## Completeness from contour integration of the resolvent

### 1. Premises

On a finite interval $0\le x\le L$ consider the Sturm–Liouville problem

$$-(pu')'+qu=z\,wu,\qquad p(0)u'(0)=h_0u(0),\qquad p(L)u'(L)=-h_Lu(L). \tag{1}$$

The functions $p$ and $w$ are positive and twice continuously differentiable on the closed interval, $q$ is real and continuous, and $h_0$, $h_L$ are finite real constants. The choice $h_0=h_L=0$ gives no-flux (Neumann) ends. The parameter $z$ is complex, and its values $\lambda_n$ for which (1) has a nonzero solution $u_n$ are the eigenvalues. Eigenfunctions are normalised by $\int_0^L w|u_n|^2dx=1$.

The Green's function, or kernel of the resolvent, is the solution of

$$-\frac{\partial}{\partial x}\Big(p\frac{\partial G}{\partial x}\Big)+(q-zw)\,G(x,s;z)=\delta(x-s) \tag{2}$$

that obeys both boundary conditions in $x$. We evaluate the integral of $G$ around a large circle in the $z$ plane in two ways. The residue theorem gives a partial sum of the eigenfunction expansion, and the behaviour of $G$ at large $|z|$ gives a partial sum of a Fourier cosine series plus a remainder. A bound on that remainder then transfers the convergence theorems of Fourier series to the eigenfunctions.

### 2. Liouville normal form

Define a new coordinate, its range and an amplitude factor by

$$t(x)=\int_0^x\sqrt{\frac{w}{p}}\;dx',\qquad T=t(L),\qquad m=(pw)^{1/4}, \tag{3}$$

and write $u=y/m$. A dot denotes $d/dt$. Since $dt/dx=w/m^2=m^2/p$, we have

$$pu'=m^2\dot u=m\dot y-\dot m y,\qquad (pu')'=\frac{w}{m^2}\,(m\ddot y-\ddot m y).$$

Substitution gives

$$-(pu')'+(q-zw)u=\frac{w}{m}\big[-\ddot y+(Q-z)y\big],\qquad Q=\frac qw+\frac{\ddot m}{m}. \tag{4}$$

By the premises $Q$ is real and continuous. Problem (1) becomes

$$-\ddot y+Qy=zy,\qquad \dot y(0)=a\,y(0),\qquad \dot y(T)=-b\,y(T), \tag{5}$$

with the real constants $a=(h_0/m^2+\dot m/m)_{t=0}$ and $b=(h_L/m^2-\dot m/m)_{t=T}$.

Because $w\,dx=m^2dt$, the functions $y_n=mu_n$ have unit norm with respect to $dt$. Put $\tau=t(s)$. The delta function transforms as $\delta(x-s)=(w/m^2)\,\delta(t-\tau)$, so (2) and (4) give

$$G(x,s;z)=\frac{g(t,\tau;z)}{m(x)\,m(s)},\qquad -\ddot g+(Q-z)g=\delta(t-\tau), \tag{6}$$

where $g$ obeys the boundary conditions in (5).

### 3. The poles of the Green's function

Let $\phi(t;z)$ and $\psi(t;z)$ solve the differential equation in (5) with

$$\phi(0)=1,\quad \dot\phi(0)=a,\qquad \psi(T)=1,\quad \dot\psi(T)=-b.$$

The equation is linear in $z$ and these data do not depend on $z$. By the theorem on analytic dependence on parameters, $\phi$ and $\psi$ are entire functions of $z$. The equation has no first-derivative term, so their Wronskian is independent of $t$ and can be evaluated at $t=T$:

$$\Delta(z)=\dot\phi\,\psi-\phi\,\dot\psi=\dot\phi(T;z)+b\,\phi(T;z). \tag{7}$$

Every solution that satisfies the left boundary condition is a multiple of $\phi$, and $\phi$ satisfies the right one when $\Delta=0$. The eigenvalues are therefore the zeros of $\Delta$, and each has one eigenfunction up to a factor. For $\Delta\ne0$,

$$g(t,\tau;z)=\frac{\phi(t_<;z)\,\psi(t_>;z)}{\Delta(z)}, \tag{8}$$

where $t_<$ and $t_>$ are the smaller and the larger of $t$ and $\tau$. This function meets both boundary conditions and is continuous at $t=\tau$. Its slope jumps there by $(\phi\dot\psi-\dot\phi\psi)/\Delta=-1$, as (6) requires.

To find the residues, abbreviate $\phi_z=\phi(t;z)$ and take two parameter values $z$ and $\lambda$. The differential equation gives

$$\frac{d}{dt}\big(\phi_z\dot\phi_\lambda-\dot\phi_z\phi_\lambda\big)=(z-\lambda)\,\phi_z\phi_\lambda .$$

The bracket vanishes at $t=0$. Integrating, and eliminating the derivatives at $t=T$ with (7), we obtain

$$(z-\lambda)\int_0^T\phi_z\phi_\lambda\,dt=\phi_z(T)\,\Delta(\lambda)-\phi_\lambda(T)\,\Delta(z). \tag{9}$$

Let $\lambda$ be a zero of $\Delta$. Three consequences follow.

1. Since $Q$, $a$ and $b$ are real, $\phi_{\bar\lambda}$ is the complex conjugate of $\phi_\lambda$, and $\bar\lambda$ is a zero too. With $z=\bar\lambda$, (9) reads $(\bar\lambda-\lambda)\int|\phi_\lambda|^2dt=0$. Hence $\lambda$ is real, and the eigenfunctions can be taken real, as they are from here on.
2. If $z$ is a different zero, (9) shows that the two eigenfunctions are orthogonal.
3. Dividing (9) by $z-\lambda$ and letting $z\to\lambda$ gives

$$\phi_\lambda(T)\,\frac{d\Delta}{dz}\Big|_{z=\lambda}=-\int_0^T\phi_\lambda^2\,dt\ne0, \tag{10}$$

so the zero is simple and $\phi_\lambda(T)\neq0$.

At an eigenvalue $\lambda_n$ the Wronskian vanishes and $\psi=\phi/\phi(T)$. Equations (8) and (10) then give

$$\operatorname*{Res}_{z=\lambda_n}g=-\frac{\phi(t)\,\phi(\tau)}{\int_0^T\phi^2\,dt}=-y_n(t)\,y_n(\tau).$$

The entire function $\Delta$ has no zeros off the real axis, so it is not identically zero and has finitely many zeros in any disc. For a counterclockwise circle $\Gamma$ that passes through none of them, the residue theorem gives

$$-\frac{1}{2\pi i}\oint_\Gamma g(t,\tau;z)\,dz=\sum_{\lambda_n\text{ inside }\Gamma}y_n(t)\,y_n(\tau). \tag{11}$$

### 4. The comparison problem and the contours

Write $\kappa=\sqrt{-z}$ with $\sigma=\operatorname{Re}\kappa\ge0$, and let $\rho=|t-\tau|$. A superscript $0$ marks the problem with $Q=0$ and $a=b=0$ on the same interval. For it $\phi^0=\cosh\kappa t$, $\psi^0=\cosh\kappa(T-t)$ and $\Delta^0=\kappa\sinh\kappa T$. These functions are even in $\kappa$, so the branch cut of the square root does not affect them. Equation (8) becomes

$$g^0=\frac{\cosh\kappa t_<\,\cosh\kappa(T-t_>)}{\kappa\sinh\kappa T}
=\frac{e^{-\kappa\rho}+e^{-\kappa(t+\tau)}+e^{-\kappa(2{T}-t-\tau)}+e^{-\kappa(2{T}-\rho)}}{2\kappa\,(1-e^{-2\kappa T})}. \tag{12}$$

The four exponents contain the lengths of the direct path from $\tau$ to $t$, of the two paths reflected at one end, and of the shorter path reflected at both. For $\sigma>0$ the geometric series of the denominator adds any number of round trips, each twice as long as the interval.

The zeros of $\Delta^0$ lie at $z=k_n^2$, where $k_n=n\pi/T$ and $n=0,1,2,\dots$ The normalised eigenfunctions are $T^{-1/2}$ and $(2/T)^{1/2}\cos k_nt$. We choose circles $\Gamma_N$ that pass between these zeros:

$$z=-\kappa^2,\qquad \kappa=re^{i\chi},\qquad r=\Big(N+\frac12\Big)\frac{\pi}{T},\qquad -\frac\pi2\le\chi\le\frac\pi2 .$$

As $\chi$ increases, $z$ runs once counterclockwise around $|z|=r^2$, and $dz=-2i\kappa^2d\chi$. Define

$$K_N(t,\tau)=-\frac{1}{2\pi i}\oint_{\Gamma_N}g\,dz=\frac1\pi\int_{-\pi/2}^{\pi/2}\kappa^2g\;d\chi, \tag{13}$$

and $K_N^0$ in the same way from $g^0$. By (11),

$$K_N^0=\frac{1}{T}+\frac{2}{T}\sum_{n=1}^N\cos k_nt\,\cos k_n\tau=\mathcal D_N(t-\tau)+\mathcal D_N(t+\tau),\qquad
\mathcal D_N(v)=\frac{\sin rv}{2{T}\sin(\pi v/2{T})}. \tag{14}$$

The second form follows by writing each product of cosines as a sum and adding the finite geometric series. The function $\mathcal D_N$ is the Dirichlet kernel for period $2{T}$. Its central peak comes from the direct wave $e^{-\kappa\rho}/2\kappa$, whose contour integral is

$$\frac{1}{2\pi i}\int_{-ir}^{ir}e^{-\kappa\rho}\,d\kappa=\frac{\sin r\rho}{\pi\rho};$$

the ratio of $\mathcal D_N(\rho)$ to this expression tends to 1 as $\rho/T\to0$.

The estimates of the next section need a lower bound for $\Delta^0$ on the circles. Put $\kappa T=\xi+i\eta$, so that $|\sinh\kappa T|^2=\sinh^2\xi+\sin^2\eta$. If $\xi\ge\pi/4$, then

$$|\sinh\kappa T|\ge\sinh\xi\ge\tfrac12\big(1-e^{-\pi/2}\big)e^{\xi}.$$

If $\xi<\pi/4$, the triangle inequality places $|\eta|$ between $(N+\frac14)\pi$ and $(N+\frac12)\pi$, so

$$|\sinh\kappa T|\ge|\sin\eta|\ge\sin\frac\pi4\ge\sin\frac\pi4\;e^{-\pi/4}e^{\xi}.$$

Both coefficients of $e^\xi$ exceed $1/4$. On every $\Gamma_N$, therefore,

$$|\Delta^0|\ge\tfrac14\,r\,e^{\sigma T}. \tag{15}$$

### 5. The Green's function on large circles

Write the differential equation as $\ddot\phi-\kappa^2\phi=Q\phi$. Variation of constants turns it into

$$\phi(t)=\cosh\kappa t+a\,\frac{\sinh\kappa t}{\kappa}+\int_0^t\frac{\sinh\kappa(t-t')}{\kappa}\,Q(t')\,\phi(t')\,dt'. \tag{16}$$

Define

$$A=|a|+|b|+\int_0^T|Q|\,dt,\qquad M=\max_{0\le t\le T}e^{-\sigma t}|\phi(t)|.$$

For $t\ge0$ both $|\cosh\kappa t|$ and $|\sinh\kappa t|$ are at most $e^{\sigma t}$, and $M\ge1$ because $\phi(0)=1$. Equation (16) thus gives $M\le1+AM/r$, so that $M\le2$ when $r\ge2A$. Inserting this bound in (16), and repeating the argument from the right end for $\psi$, we find

$$|\phi-\phi^0|\le\frac{2A}{r}\,e^{\sigma t},\qquad |\psi-\psi^0|\le\frac{2A}{r}\,e^{\sigma(T-t)}, \tag{17}$$

together with $e^{-\sigma t}|\phi|\le2$ and $e^{-\sigma(T-t)}|\psi|\le2$. Differentiating (16) and using (7) gives

$$\Delta-\Delta^0=a\cosh\kappa T+b\,\phi(T)+\int_0^T\cosh\kappa(T-t')\,Q(t')\,\phi(t')\,dt',$$

and hence

$$|\Delta-\Delta^0|\le2A\,e^{\sigma T}. \tag{18}$$

From now on let $N$ be so large that $r\ge 16\,A$. Then (15) and (18) imply

$$|\Delta-\Delta^0|\le\tfrac12|\Delta^0|,\qquad |\Delta|\ge\tfrac18\,r\,e^{\sigma T}\qquad\text{on }\Gamma_N. \tag{19}$$

No eigenvalue lies on $\Gamma_N$. By Rouché's theorem the entire functions $\Delta$ and $\Delta^0$ have the same number of zeros inside it, namely $N+1$. Since this holds for all large $N$, the eigenvalues form an infinite sequence $\lambda_0<\lambda_1<\dots$ that tends to $+\infty$, and (11) becomes

$$K_N(t,\tau)=\sum_{n=0}^N y_n(t)\,y_n(\tau). \tag{20}$$

Now let $P=\phi(t_<)\psi(t_>)$ be the numerator of (8), and $P^0$ that of the comparison problem. Since $t_<+(T-t_>)=T-\rho$, we have $|P^0|\le e^{\sigma(T-\rho)}$. From $P-P^0=(\phi-\phi^0)\psi+\phi^0(\psi-\psi^0)$ and (17),

$$|P-P^0|\le\frac{6A}{r}\,e^{\sigma(T-\rho)}.$$

The difference of the two Green's functions is

$$g-g^0=\frac{P-P^0}{\Delta}+\frac{P^0\,(\Delta^0-\Delta)}{\Delta\,\Delta^0}.$$

By (15), (18) and (19), the factors $e^{\sigma T}$ cancel in the bound for each term, leaving

$$|g-g^0|\le\Big(\frac{6A}{r}\cdot\frac8r+2{A}\cdot\frac8r\cdot\frac4r\Big)e^{-\sigma\rho}=\frac{C}{r^2}\,e^{-\sigma\rho},\qquad C=112\,A. \tag{21}$$

This holds on the whole circle and for all $t$ and $\tau$ in $[0,T]$.

For fixed interior points and fixed $|\chi|<\pi/2$, the real part $\sigma=r\cos\chi$ grows in proportion to $r$. The reflected paths in (12) are longer than $\rho$, so their terms decay exponentially relative to the direct one. Equations (6), (12) and (21) then give

$$G(x,s;z)=\frac{\exp\big(-\sqrt{-z}\,|t(x)-t(s)|\big)}{2\sqrt{-z}\;m(x)\,m(s)}\,\Big[1+O\big(|z|^{-1/2}\big)\Big]. \tag{22}$$

At the ends of the arc $\sigma=0$, and the four exponentials in (12) have equal modulus. The contour integral is therefore estimated with (21), which retains the reflections.

### 6. Equiconvergence

Insert (21) in (13). The factor $|\kappa^2|=r^2$ cancels the factor $r^{-2}$. The cosine is concave on $[-\pi/2,\pi/2]$, so $\cos\chi\ge1-2|\chi|/\pi$ there, and

$$|K_N-K_N^0|\le\frac C\pi\int_{-\pi/2}^{\pi/2}e^{-r\rho\cos\chi}\,d\chi\le C\,\frac{1-e^{-r\rho}}{r\rho}\le C\min\Big(1,\frac1{r\rho}\Big). \tag{23}$$

The difference of the kernels is thus bounded independently of $N$, and it tends to zero for $t\ne\tau$.

Let $f$ be a real, absolutely integrable function on $[0,L]$, and let $F=mf$, regarded as a function of $t$. The expansion coefficients are

$$f_n=\int_0^Lw\,f\,u_n\,dx=\int_0^TF\,y_n\,dt.$$

By (20) and (14), the partial sum of the eigenfunction series and its Fourier counterpart are

$$S_Nf=\sum_{n=0}^Nf_nu_n=\frac1m\int_0^TK_N(t,\tau)F(\tau)\,d\tau,\qquad S_N^0f=\frac1m\int_0^TK_N^0(t,\tau)F(\tau)\,d\tau .$$

Here $mS_N^0f$ is the partial sum of the cosine series of $F$ in the variable $t$. Subtract the two expressions, split the integral at $\rho=\varepsilon$, and apply (23):

$$m\,|S_Nf-S_N^0f|\le C\int_{\rho<\varepsilon}|F|\,d\tau+\frac{C}{r\varepsilon}\int_0^T|F|\,d\tau .$$

By the absolute continuity of the integral, a small $\varepsilon$ makes the first term as small as desired for all $t$ at once. With $\varepsilon$ fixed, the second term tends to zero as $N\to\infty$. Since $m$ has a positive minimum, we arrive at the **equiconvergence theorem**:

$$\lim_{N\to\infty}\;\max_{0\le x\le L}\big|S_Nf(x)-S_N^0f(x)\big|=0. \tag{24}$$

At each point the two series either both diverge or both converge to the same value. If $F$ is bounded, integrating the last bound in (23) over $\rho$ from $0$ to $T$ on both sides of $t$ also gives a rate:

$$m\,|S_Nf-S_N^0f|\le2{C}\,\sup|F|\;\frac{1+\ln rT}{r}. \tag{25}$$

### 7. Completeness

The cosine series of $F$ is the Fourier series of its even extension with period $2{T}$. Two classical theorems apply to it.

**Pointwise convergence.** If $f$ has bounded variation, so has $F$, because $m$ is continuously differentiable. By the Dirichlet–Jordan theorem the Fourier series converges to the mean of the one-sided limits of the extended function. With (24),

$$\lim_{N\to\infty}S_Nf(x)=\tfrac12\big[f(x+0)+f(x-0)\big],\qquad 0<x<L. \tag{26}$$

At the two ends the even extension makes the limits $f(0+)$ and $f(L-)$, whether or not $f$ obeys the boundary conditions.

**Convergence in the mean.** If $f$ is square integrable, it is also absolutely integrable on the finite interval. By Parseval's theorem for Fourier series, $mS_N^0f$ tends to $F$ in mean square. The difference $m(S_Nf-S_N^0f)$ tends to zero uniformly, and hence in mean square too. Using $w\,dx=m^2dt$ and the orthonormality of the $u_n$,

$$\int_0^Lw\,(f-S_Nf)^2dx=\int_0^Lwf^2dx-\sum_{n=0}^Nf_n^2\;\longrightarrow\;0. \tag{27}$$

A square-integrable function orthogonal to every $u_n$ therefore vanishes almost everywhere: the eigenfunctions are complete.

In terms of kernels, (6), (13) and (20) combine with these limits to give, under the premises of Section 1,

$$\boxed{\;-\lim_{N\to\infty}\frac{1}{2\pi i}\oint_{\Gamma_N}G(x,s;z)\,dz=\sum_{n=0}^\infty u_n(x)\,u_n(s)=\frac{\delta(x-s)}{w(s)}\;} \tag{28}$$

The equation means that one multiplies by $w(s)f(s)$, integrates over $s$, and then takes the limit, in the sense of (26) or (27).

### 8. Illustration: drive-in of a boron step

A silicon layer of thickness $L=$ 400 nm initially holds boron at the concentration $c_B=$ 1.0 × 10¹⁸ cm⁻³ for $x<x_1=$ 100 nm and none beyond. Call this step profile $f$. We model the drive-in by linear diffusion in the time $\theta$, with no flux through either face:

$$\frac{\partial c}{\partial\theta}=\frac{\partial}{\partial x}\Big(D\frac{\partial c}{\partial x}\Big),\qquad D(x)=D_0\Big(1+\frac x\ell\Big)^2 .$$

The form of $D(x)$ and the values $D_0=$ 1.0 × 10⁻¹⁴ cm²/s and $\ell=$ 500 nm are assumed, so the results below are those of the model.

Separation of variables gives (1) with $p=(1+x/\ell)^2$, $w=1$, $q=0$ and $h_0=h_L=0$. With $\beta=1/(2\ell)$, equations (3) to (5) yield

$$t=\ell\ln\Big(1+\frac x\ell\Big),\qquad m=e^{\beta t},\qquad Q=\beta^2,\qquad a=\beta,\qquad b=-\beta .$$

The transformed layer has the length $T=$ 294 nm, and the step lies at $t_1=t(x_1)=$ 91.2 nm. With $\mu^2=\beta^2-z$,

$$\phi=\cosh\mu t+\frac\beta\mu\sinh\mu t,\qquad \Delta=-z\,\frac{\sinh\mu T}{\mu}.$$

The zeros of $\Delta$ are $\lambda_0=0$, with $u_0=L^{-1/2}$, and for $n\ge1$

$$\lambda_n=k_n^2+\beta^2,\qquad u_n=\sqrt{\frac{2}{T\lambda_n}}\;e^{-\beta t}\,(k_n\cos k_nt+\beta\sin k_nt).$$

For $t<t_1$ we have $F=c_Be^{\beta t}$, and $e^{\beta t}(k_n\cos k_nt+\beta\sin k_nt)$ is the derivative of $e^{\beta t}\sin k_nt$. Hence

$$f_0=\frac{c_Bx_1}{\sqrt L},\qquad f_n=c_B\sqrt{\frac{2}{T\lambda_n}}\;e^{\beta t_1}\sin k_nt_1\quad(n\ge1).$$

Each mode decays as $e^{-D_0\lambda_n\theta}$, so

$$\frac{c(x,\theta)}{c_B}=\frac{x_1}{L}+\frac{2}{T}\,e^{\beta(t_1-t)}\sum_{n=1}^\infty\frac{\sin k_nt_1\,(k_n\cos k_nt+\beta\sin k_nt)}{k_n^2+\beta^2}\,e^{-D_0\lambda_n\theta}. \tag{29}$$

For $\theta>0$ the Gaussian decay in $n$ permits termwise differentiation, so (29) satisfies the diffusion equation and both boundary conditions. Completeness supplies the initial condition. By (27),

$$\int_0^L(c-f)^2dx=\sum_{n=0}^\infty f_n^2\big(1-e^{-D_0\lambda_n\theta}\big)^2,$$

which tends to zero as $\theta\to0$ by dominated convergence.

Setting $\theta=0$ in (29) and stopping at $n=N$ gives $S_Nf$. Integrating $F$ against the cosines gives the comparison sum

$$\frac{S_N^0f}{c_B}=\frac{e^{-\beta t}}{T}\bigg[\frac{e^{\beta t_1}-1}{\beta}+2\sum_{n=1}^N\frac{e^{\beta t_1}(\beta\cos k_nt_1+k_n\sin k_nt_1)-\beta}{k_n^2+\beta^2}\,\cos k_nt\bigg].$$

The curves of $S_Nf$ and $S_N^0f$ against depth nearly coincide already at $N=$ 5, although both are still far from the step profile, which drops from $c_B$ to zero at $x_1=$ 100 nm. They are drawn for $L=$ 400 nm and $\ell=$ 500 nm, together with $S_Nf$ for $N=$ 20. The longer sum falls more steeply through about $c_B/2$ at the step and overshoots on both sides of it, as a Fourier series does.

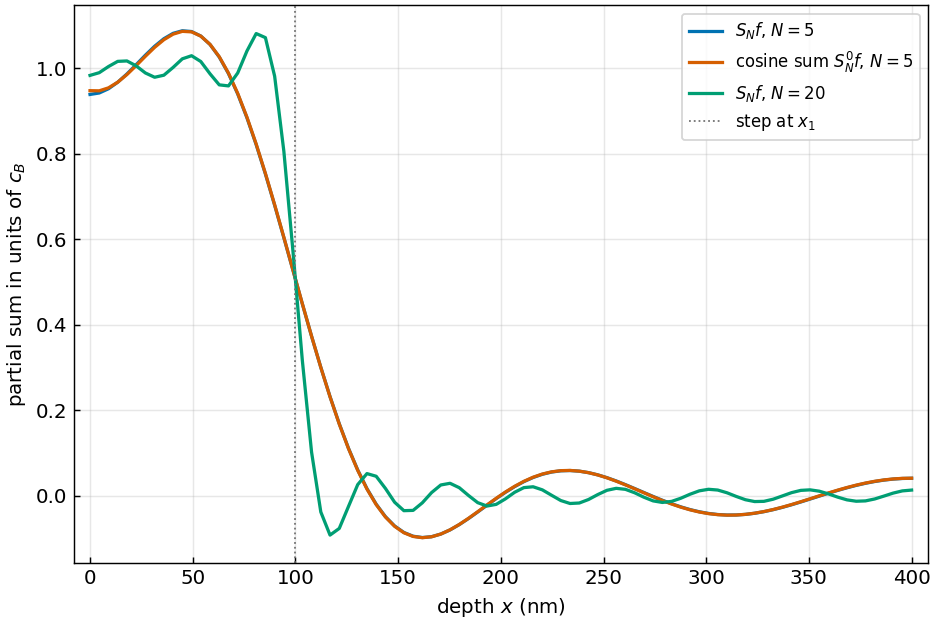

The table lists $S_Nf$ and the difference $S_Nf-S_N^0f$, in units of $c_B$, at the surface and at the step. Its last column is the fraction of the squared norm contained in the partial sum, $\Pi_N=\sum_{n=0}^Nf_n^2/(c_B^2x_1)$. The last row holds the limits derived in Sections 6 and 7.

| $N$ | $S_Nf$ at $x=0$ | difference at $x=0$ | $S_Nf$ at $x_1$ | difference at $x_1$ | $\Pi_N$ |
|---|---|---|---|---|---|
| 5 | 0.9384 | −0.0088 | 0.5065 | −5.6 × 10⁻⁴ | 0.9416 |
| 20 | 0.9830 | −0.0030 | 0.5043 | 5.0 × 10⁻⁵ | 0.9822 |
| 80 | 1.0092 | −7.4 × 10⁻⁴ | 0.4973 | 2.2 × 10⁻⁶ | 0.9956 |
| $\infty$ | 1 | 0 | $\tfrac12$ | 0 | 1 |

After a drive-in of $\theta=$ 3600 s, the series (29) summed to $n=$ 20 gives 6.91 × 10¹⁷ cm⁻³ at the surface, 4.51 × 10¹⁷ cm⁻³ at the original step and 1.37 × 10¹⁶ cm⁻³ at the back face. Every mode with $n\ge1$ is orthogonal to the constant $u_0$ and carries no net dopant, so the dose stays at $c_Bx_1=$ 1.00 × 10¹³ cm⁻². The slowest of these modes decays with the time constant $1/(D_0\lambda_1)=$ 8680 s, and the profile tends to the uniform concentration $c_Bx_1/L=$ 2.50 × 10¹⁷ cm⁻³.